# Flat bands from line graphs

A lattice whose sites sit on the edges of another lattice can have a level that does not disperse. The derivation turns hopping between sites into the product of a matrix with its transpose, and then counts zeros. At each **Predict** line, stop and answer before reading on.

## 1. Premises and conventions

The *root graph* $G$ is finite and simple: no edge joins a vertex to itself, and no two edges join the same pair of vertices. It is connected, with $V\ge 2$ vertices and $E$ edges.

The *line graph* $L(G)$ has one site for each edge of $G$. Two sites are neighbours when their edges share a vertex. Its adjacency matrix $A_L$ has entry 1 for neighbours and 0 otherwise.

Each site carries one orbital. The orbitals are orthonormal, spin is left out, the on-site energy is zero, and one real hopping amplitude $t>0$ acts between neighbours:

$$H=-tA_L .$$

The *incidence matrix* $B$ has $V$ rows and $E$ columns. Its entry $B_{ve}$ is 1 if vertex $v$ is an end of edge $e$, and 0 otherwise. All its signs are positive.

## 2. Hopping as a product

**Predict:** what does the entry $(B^TB)_{ee'}$ count?

Written out, it is

$$(B^TB)_{ee'}=\sum_v B_{ve}B_{ve'},$$

the number of vertices shared by $e$ and $e'$. For $e=e'$ this is 2, since an edge has two ends. For different edges it is 1 if they meet and 0 if they do not; it cannot be 2, because $G$ is simple. Hence

$$A_L=B^TB-2,\qquad H=2t-tB^TB .$$

For any real vector $\psi$ on the edges, $\psi^TB^TB\psi=|B\psi|^2\ge 0$. No eigenvalue of $H$ therefore exceeds $2t$, and the value $2t$ is reached precisely by the vectors with $B\psi=0$.

In words, $B\psi=0$ says that the amplitudes on the edges meeting at each vertex add to zero.

**Predict:** find such a $\psi$ on a closed cycle of even length in $G$.

Give the edges of the cycle the amplitudes $+1,-1,+1,\dots$ in turn, and all other edges zero. Each vertex of the cycle meets one $+1$ and one $-1$; every other vertex meets zeros. So $B\psi=0$, and the state is an eigenstate at $2t$ confined to the cycle.

## 3. How many states lie at $2t$?

The multiplicity is the dimension of the kernel of $B$, which is $E-\operatorname{rank}B$ by the rank–nullity theorem. Since $B$ and $B^T$ have equal rank, look at the vectors $x$ on the vertices with $B^Tx=0$. Each edge $uv$ gives one condition:

$$x_u+x_v=0 .$$

**Predict:** for which connected graphs does this have a nonzero solution?

Crossing an edge reverses the sign of $x$. One value therefore fixes all the others, because $G$ is connected, so there is at most one independent solution. If it is nonzero, the vertices with positive and negative $x$ form two classes, and each edge joins one class to the other: $G$ is bipartite. Conversely, if $G$ is bipartite, setting $x=+1$ on one class and $x=-1$ on the other solves every condition.

Let $b=1$ for a bipartite root and $b=0$ otherwise. Then $\operatorname{rank}B=V-b$, and

$$\boxed{\text{multiplicity of }2t \;=\; E-V+b .}$$

Two small roots test the count. A triangle has $E=V=3$ and $b=0$, so no state lies at $2t$. Its line graph is again a triangle, with adjacency eigenvalues $2,-1,-1$, none equal to $-2$. A ring of four vertices has $E=V=4$ and $b=1$, so one state does. Its line graph is again a four-ring, with adjacency eigenvalues $2,0,0,-2$.

## 4. The remaining levels

The other product, $BB^T$, acts on vertices. Its diagonal entry $(BB^T)_{vv}$ is the number of edges at $v$. For $u\ne v$, the entry $(BB^T)_{uv}$ is 1 if an edge joins $u$ and $v$, and 0 otherwise. If each vertex has $z$ edges (a $z$-regular root), then

$$BB^T=z+A_G ,$$

where $A_G$ is the adjacency matrix of the root.

**Predict:** how are the eigenvalues of $BB^T$ and $B^TB$ related?

Let $BB^Ty=\mu y$ with $\mu\neq0$ and $y\ne0$. Multiplying by $B^T$ from the left gives

$$B^TB\,(B^Ty)=\mu\,(B^Ty).$$

The vector $B^Ty$ is not zero, since $B(B^Ty)=\mu y\neq0$. Thus $B^T$ maps the eigenspace of $BB^T$ at $\mu$ into that of $B^TB$ without losing dimension. The same argument with $B$ and $B^T$ exchanged goes back. The nonzero eigenvalues agree, with their multiplicities.

Let $r$ be the number of nonzero eigenvalues. The edge matrix has $E-r$ zeros and the vertex matrix has $V-r$. For a regular root with $z\ge2$, counting edge ends gives $2E=zV$, so $E\ge V$. The spectrum of $B^TB$ is then the spectrum of $BB^T$ together with $E-V$ extra zeros. With $\lambda$ running through the $V$ eigenvalues of $A_G$, the full spectrum of $H$ is

$$\boxed{2t\ \ (E-V\text{ times}),\qquad -t(\lambda+z-2).}$$

For a bipartite root, the vector $x=\pm1$ of Section 3 has $\lambda=-z$. The second family then also contains $2t$ once. This is the extra state counted by $b$.

## 5. From levels to bands

Now let $G$ be a periodic lattice closed on itself after $L_i$ cells along direction $i$, with the $L_i$ large enough that $G$ stays simple. Bloch amplitudes carry the factor $e^{i\boldsymbol\theta\cdot\mathbf R}$, where $\mathbf R$ lists the integer cell coordinates and $\theta_i=2\pi n_i/L_i$ with integer $n_i$. The matrix $B$ commutes with translations, so it links edge waves to vertex waves of the same $\boldsymbol\theta$. It becomes a small matrix $B(\boldsymbol\theta)$, and $B^T$ becomes $B(\boldsymbol\theta)^\dagger$, because the normalised change to Bloch waves is unitary. The argument of Section 4 then holds at each $\boldsymbol\theta$, with edges and vertices counted per cell.

### Kagome: honeycomb root, $z=3$

The midpoints of the honeycomb edges form the kagome lattice. A cell has vertices $a$ and $b$ and three edges $j=0,1,2$. Edge $j$ of cell $\mathbf R$ joins $a$ in $\mathbf R$ to $b$ in $\mathbf R-\mathbf d_j$, where $\mathbf d_0=(0,0)$, $\mathbf d_1=(1,0)$ and $\mathbf d_2=(0,1)$.

**Predict:** write the two rows of $B(\boldsymbol\theta)$.

Vertex $a$ in $\mathbf R$ collects the three edges of its own cell. Vertex $b$ in $\mathbf R$ collects edge $j$ from cell $\mathbf R+\mathbf d_j$. So

$$B(\boldsymbol\theta)=\begin{pmatrix}1&1&1\\1&e^{i\theta_1}&e^{i\theta_2}\end{pmatrix},\qquad
BB^\dagger=\begin{pmatrix}3&f^*\\f&3\end{pmatrix},\qquad f=1+e^{i\theta_1}+e^{i\theta_2}.$$

The root eigenvalues are $\lambda=\pm|f|$, with

$$|f|^2=3+2\cos\theta_1+2\cos\theta_2+2\cos(\theta_1-\theta_2).$$

Three edges and two vertices per cell leave one flat band:

$$\varepsilon=2t,\qquad \varepsilon=-t(1\pm|f|).$$

The flat Bloch vector is orthogonal to the rows in the sense $B(\boldsymbol\theta)v=0$:

$$v=\begin{pmatrix}e^{i\theta_2}-e^{i\theta_1}\\1-e^{i\theta_2}\\e^{i\theta_1}-1\end{pmatrix}.$$

It vanishes at $\boldsymbol\theta=0$. There $|f|=3$, and the upper dispersive band touches the flat one at $2t$. Elsewhere the three unit phases in $f$ are not all equal, so $|f|<3$ and the bands are separate.

$\theta_1$ runs from $-\pi$ to $\pi$ in the plot of the three kagome bands, with $\theta_2=-\theta_1$ throughout and energies in units of $t$. The upper dispersive band rises to the flat one only at $\theta_1=0$. The two dispersive bands meet each other at $\theta_1=\pm2\pi/3$, where $f=0$.

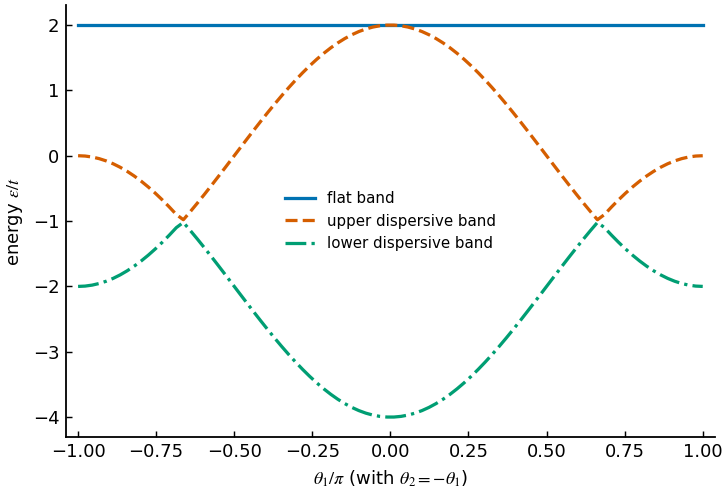

### Checkerboard: square root, $z=4$

There is one vertex and there are two edges per cell. Each edge starts at the vertex of its cell and ends one cell further along $x$ or $y$. A vertex collects the edges that start there and those that end there:

$$B(\boldsymbol\theta)=\begin{pmatrix}1+e^{-i\theta_x}&1+e^{-i\theta_y}\end{pmatrix},\qquad BB^\dagger=4+2\cos\theta_x+2\cos\theta_y .$$

Thus $\lambda=2\cos\theta_x+2\cos\theta_y$, and the bands are

$$\varepsilon=2t,\qquad \varepsilon=-2t(1+\cos\theta_x+\cos\theta_y).$$

All pairs of edges that meet at a vertex, collinear pairs included, have the same hopping here.

### Pyrochlore: diamond root, $z=4$

**Predict:** how many flat bands are there?

A cell has two vertices and four edges, so there are two. The honeycomb construction gains one more edge and one more phase:

$$f_{\rm d}=1+e^{i\theta_1}+e^{i\theta_2}+e^{i\theta_3},\qquad \lambda=\pm|f_{\rm d}|,$$

$$\varepsilon=2t\ \text{(twice)},\qquad \varepsilon=-t(2\pm|f_{\rm d}|).$$

## 6. Numbers for a kagome layer

For the kagome bands of CsV$_3$Sb$_5$, take a model layer with three sites per cell, one for each V in the formula unit. One orbital per site and a nearest-neighbour hopping $t=$ 0.4 eV are assumed. The energies below belong to this model.

Close the layer after two cells in each direction. The displacements $\mathbf d_0,\mathbf d_1,\mathbf d_2$ remain different, so the honeycomb root stays simple. It has $V=8$ vertices and $E=12$ edges, and it is connected and bipartite.

**Predict:** how many of the 12 states lie at the flat level?

The theorem gives $12-8+1=5$. The bands give the same number by another route. The allowed phases are 0 and $\pi$, which makes four points $\boldsymbol\theta$:

- At $(0,0)$, $|f|=3$. The levels are $2t$, $2t$ and $-4t$.
- At $(\pi,0)$, $(0,\pi)$ and $(\pi,\pi)$, $|f|=1$. The levels are $2t$, $0$ and $-2t$ at each point.

| Level | Energy (eV) | Number of states |
|---|---:|---:|
| $2t$ | 0.800 | 5 |
| $0$ | 0 | 3 |
| $-2t$ | −0.800 | 3 |
| $-4t$ | −1.60 | 1 |

The energies, each weighted by its number of states, add to zero, as they must because $H$ has a zero diagonal. From the lowest level to the flat level the model spans $6t=$ 2.40 eV. Five of its twelve states share the top energy, 0.800 eV: one for each of the four cells, and one from the band touching at $\boldsymbol\theta=0$.